# The sum-of-squares Hamiltonian and its Gaussian-field propagator for H⁻

**Problem.** Write the electronic Hamiltonian as a one-body operator plus a sum of squares, derive its Gaussian-field propagator, and check both for H⁻ in two s Gaussians. Use atomic units, a fixed point nucleus and a finite set of real orthonormal orbitals $\phi_p$.

## 1. Sum of squares

Let $h_{ps}$ be the matrix of kinetic energy plus nuclear attraction, $(pr|qs)$ the Coulomb integral between the densities $\phi_p\phi_r$ and $\phi_q\phi_s$, and $\hat E_{pr}=\sum_\sigma\hat a^\dagger_{p\sigma}\hat a_{r\sigma}$. Then

$$\hat H=\sum_{ps}h_{ps}\hat E_{ps}+\frac12\sum_{pqrs}(pr|qs)\sum_{\sigma\sigma'}\hat a^\dagger_{p\sigma}\hat a^\dagger_{q\sigma'}\hat a_{s\sigma'}\hat a_{r\sigma}.$$

Anticommutation turns the spin sum into $\hat E_{pr}\hat E_{qs}-\delta_{rq}\hat E_{ps}$. The Coulomb kernel has a positive Fourier transform, so $(pr|qs)$ is positive semidefinite in its pair indices and factorises as $\sum_gL^g_{pr}L^g_{qs}$ with real symmetric $L^g$. With $\hat L_g=\sum_{pr}L^g_{pr}\hat E_{pr}$ and $\hat T'=\sum_{ps}T'_{ps}\hat E_{ps}$,

$$\hat H=\hat T'+\hat V,\qquad \hat V=\frac12\sum_g\hat L_g^2,\qquad T'_{ps}=h_{ps}-\frac12\sum_r(pr|rs).\tag{1}$$

## 2. Gaussian fields

Let $\tau$ be the imaginary time step and $\hat X=\sum_gx_g\hat L_g$, where the $x_g$ are independent unit normal variables with joint density $p(x)$. Odd moments vanish, and Wick's theorem gives three pairings at fourth order:

$$\int dx\,p(x)\,e^{i\sqrt\tau\hat X}=1-\tau\hat V+\frac{\tau^2}{24}\sum_{gk}\left(\hat L_g^2\hat L_k^2+\hat L_g\hat L_k\hat L_g\hat L_k+\hat L_g\hat L_k^2\hat L_g\right)+O(\tau^3).$$

The second-order term of $e^{-\tau\hat V}$ is $\frac{\tau^2}{8}\sum_{gk}\hat L_g^2\hat L_k^2$, and the symmetric Trotter product $e^{-\tau\hat T'/2}e^{-\tau\hat V}e^{-\tau\hat T'/2}$ matches $e^{-\tau\hat H}$ through $\tau^2$. Hence

$$\hat U(\tau)\equiv\int dx\,p(x)\,e^{-\tau\hat T'/2}e^{i\sqrt\tau\hat X}e^{-\tau\hat T'/2}=e^{-\tau\hat H}+\tau^2\hat D+O(\tau^3),\tag{2}$$

$$\hat D=\frac1{24}\sum_{gk}\left(\hat L_g\hat L_k\hat L_g\hat L_k+\hat L_g\hat L_k^2\hat L_g-2\hat L_g^2\hat L_k^2\right).\tag{3}$$

Commuting pairs contribute nothing to (3). With one orbital every $\hat L_g$ is a multiple of the number operator, so a nonzero $\hat D$ requires at least two orbitals.

## 3. The two-orbital model

Take $\chi_\mu=(2\alpha_\mu/\pi)^{3/4}e^{-\alpha_\mu r^2}$ with assumed exponents $\alpha_1=0.1$ and $\alpha_2=1.0$. With $P=\alpha_\mu+\alpha_\nu$ and $Q=\alpha_\kappa+\alpha_\lambda$, the integrals over these Gaussians are

$$S_{\mu\nu}=\left(\frac{2\sqrt{\alpha_\mu\alpha_\nu}}{P}\right)^{3/2},\qquad h^\chi_{\mu\nu}=S_{\mu\nu}\left(\frac{3\alpha_\mu\alpha_\nu}{P}-2\sqrt{\frac P\pi}\right),$$

$$(\mu\nu|\kappa\lambda)^\chi=2S_{\mu\nu}S_{\kappa\lambda}\sqrt{\frac{PQ}{\pi(P+Q)}}.$$

Here $S_{12}=0.4360$. In the orthonormal orbitals $\phi_{1,2}=(\chi_1\pm\chi_2)/\sqrt{2(1\pm S_{12})}$,

$$h=\begin{pmatrix}-0.4333&-0.1438\\ -0.1438&0.3047\end{pmatrix},\qquad T'=\begin{pmatrix}-0.8505&0.0574\\ 0.0574&-0.0183\end{pmatrix}.$$

Order the three spatial singlet states as $\phi_1\phi_1$, $(\phi_1\phi_2+\phi_2\phi_1)/\sqrt2$, $\phi_2\phi_2$. On them, the one-body operators whose orbital matrices are half the Pauli matrices act as the standard spin-1 matrices $J_x,J_y,J_z$, with $J_z=\mathrm{diag}(1,0,-1)$. Half the unit matrix acts as $1$. Thus

$$\hat T'=T'_{11}+T'_{22}+(T'_{11}-T'_{22})J_z+2T'_{12}J_x.$$

Define the densities $d_z=\phi_1^2-\phi_2^2$, $d_x=2\phi_1\phi_2$ and $d_0=\phi_1^2+\phi_2^2$, so that $\phi_p\phi_r=\frac12(d_z\sigma_z+d_x\sigma_x+d_0\mathbf 1)_{pr}$. Cholesky factorisation of their Coulomb matrix $C_{mn}=(d_m|d_n)$, in the order $z,x,0$, gives

$$\hat L_1=aJ_z+bJ_x+u,\qquad \hat L_2=cJ_x+v,\qquad \hat L_3=w.$$

| Coefficient | Value |
|---|---|
| $a=\sqrt{C_{zz}}$ | 0.1983 |
| $b=C_{zx}/a$ | -0.6068 |
| $u=C_{z0}/a$ | 0.9504 |
| $c=\sqrt{C_{xx}-b^2}$ | 0.5267 |
| $v=(C_{x0}-bu)/c$ | -0.4331 |
| $w=\sqrt{C_{00}-u^2-v^2}$ | 1.0885 |

**Check of (1).** The Slater–Condon rules give

$$H=\begin{pmatrix}2h_{11}+(11|11)&\sqrt2\,[h_{12}+(11|12)]&(12|12)\\ \sqrt2\,[h_{12}+(11|12)]&h_{11}+h_{22}+(11|22)+(12|12)&\sqrt2\,[h_{12}+(12|22)]\\ (12|12)&\sqrt2\,[h_{12}+(12|22)]&2h_{22}+(22|22)\end{pmatrix}.$$

In the first diagonal element, $\hat V$ supplies $2(11|11)+(12|12)$ and $\hat T'$ supplies $2h_{11}-(11|11)-(12|12)$, which add to the required value. For the whole matrix both routes give

$$H=\begin{pmatrix}-0.1937&-0.5305&0.1614\\ -0.5305&0.5918&-0.4454\\ 0.1614&-0.4454&1.0939\end{pmatrix}.$$

With $\bar E=\frac13\mathrm{tr}\,H$ and $\Delta=[\frac16\mathrm{tr}(H-\bar E)^2]^{1/2}$, the lowest root of the characteristic cubic is

$$E_0=\bar E+2\Delta\cos\left[\frac{2\pi}3+\frac13\arccos\frac{\det(H-\bar E)}{2\Delta^3}\right].$$

The model has $E_0=-0.4632$ hartree, with normalised eigenvector $\psi=(0.8857,\ 0.4624,\ 0.0405)$.

## 4. The model's propagator

**Fixed fields.** Put $N=ax_1J_z+(bx_1+cx_2)J_x$ and $\Omega^2=a^2x_1^2+(bx_1+cx_2)^2$. For spin 1, $N^3=\Omega^2N$, so the exponential series sums to

$$e^{i\sqrt\tau\hat X}=e^{i\sqrt\tau(ux_1+vx_2+wx_3)}\left[1+i\,\frac{\sin(\sqrt\tau\,\Omega)}{\Omega}N+\frac{\cos(\sqrt\tau\,\Omega)-1}{\Omega^2}N^2\right].\tag{4}$$

**Error operator.** Write $A=\hat L_1-u$ and $B=\hat L_2-v$, so that $[A,B]=iacJ_y$. The constant $\hat L_3$ drops out of (3). Multiplying the $3\times3$ matrices, with the terms free of $u$ and $v$ collected first, gives

$$24\hat D=a^2c^2(5J_y^2-4)-2u[B,[B,A]]-2v[A,[A,B]],$$

$$\hat D=\frac{ac}{24}\left[ac(5J_y^2-4)-2(uc-vb)J_z-2vaJ_x\right].\tag{5}$$

Its trace is $-a^2c^2/12\neq0$, so the $\tau^2$ error survives despite the symmetric splitting. In the ground state, $D_0=\langle\psi|\hat D|\psi\rangle=-0.001688$ hartree².

**Check of (2).** The general statement requires

$$R(\tau)=\frac{\langle\psi|\hat U(\tau)|\psi\rangle-e^{-\tau E_0}}{\tau^2}\to D_0\qquad(\tau\to0).$$

Insert (4) into the integral defining $\hat U$. The $x_3$ integral gives $e^{-\tau w^2/2}$, and quadrature over $x_1$ and $x_2$ yields:

| $\tau$ (hartree⁻¹) | $R(\tau)$ (hartree²) |
|---|---|
| 0.1 | -0.000226 |
| 0.01 | -0.001548 |
| 0.001 | -0.001674 |

Linear extrapolation of the last two rows to $\tau=0$ gives -0.001688 hartree², in agreement with (5). The Gaussian average of one-body propagators therefore reproduces $e^{-\tau\hat H}$ with an error of order $\tau^2$ per step. The energy derived from one step has an error linear in $\tau$:

$$-\frac1\tau\ln\langle\psi|\hat U(\tau)|\psi\rangle=E_0-\tau D_0+O(\tau^2).$$

The check of (2) is drawn on a logarithmic $\tau$ axis for $\alpha_1=0.1$ and $\alpha_2=1.0$, with the three quadrature values of $R(\tau)$ and the linear function of $\tau$ through the two smallest steps. As $\tau\to0$ this function levels off at $D_0=-0.001688$ hartree², the value given by (5). At $\tau=0.1$ hartree⁻¹ the quadrature value still lies close to the linear function, but the higher-order terms already cancel most of $D_0$.

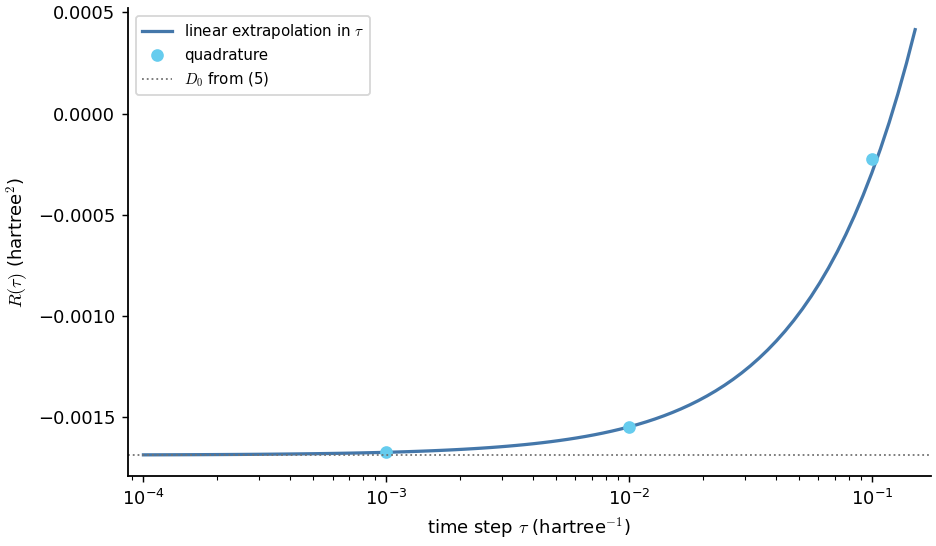

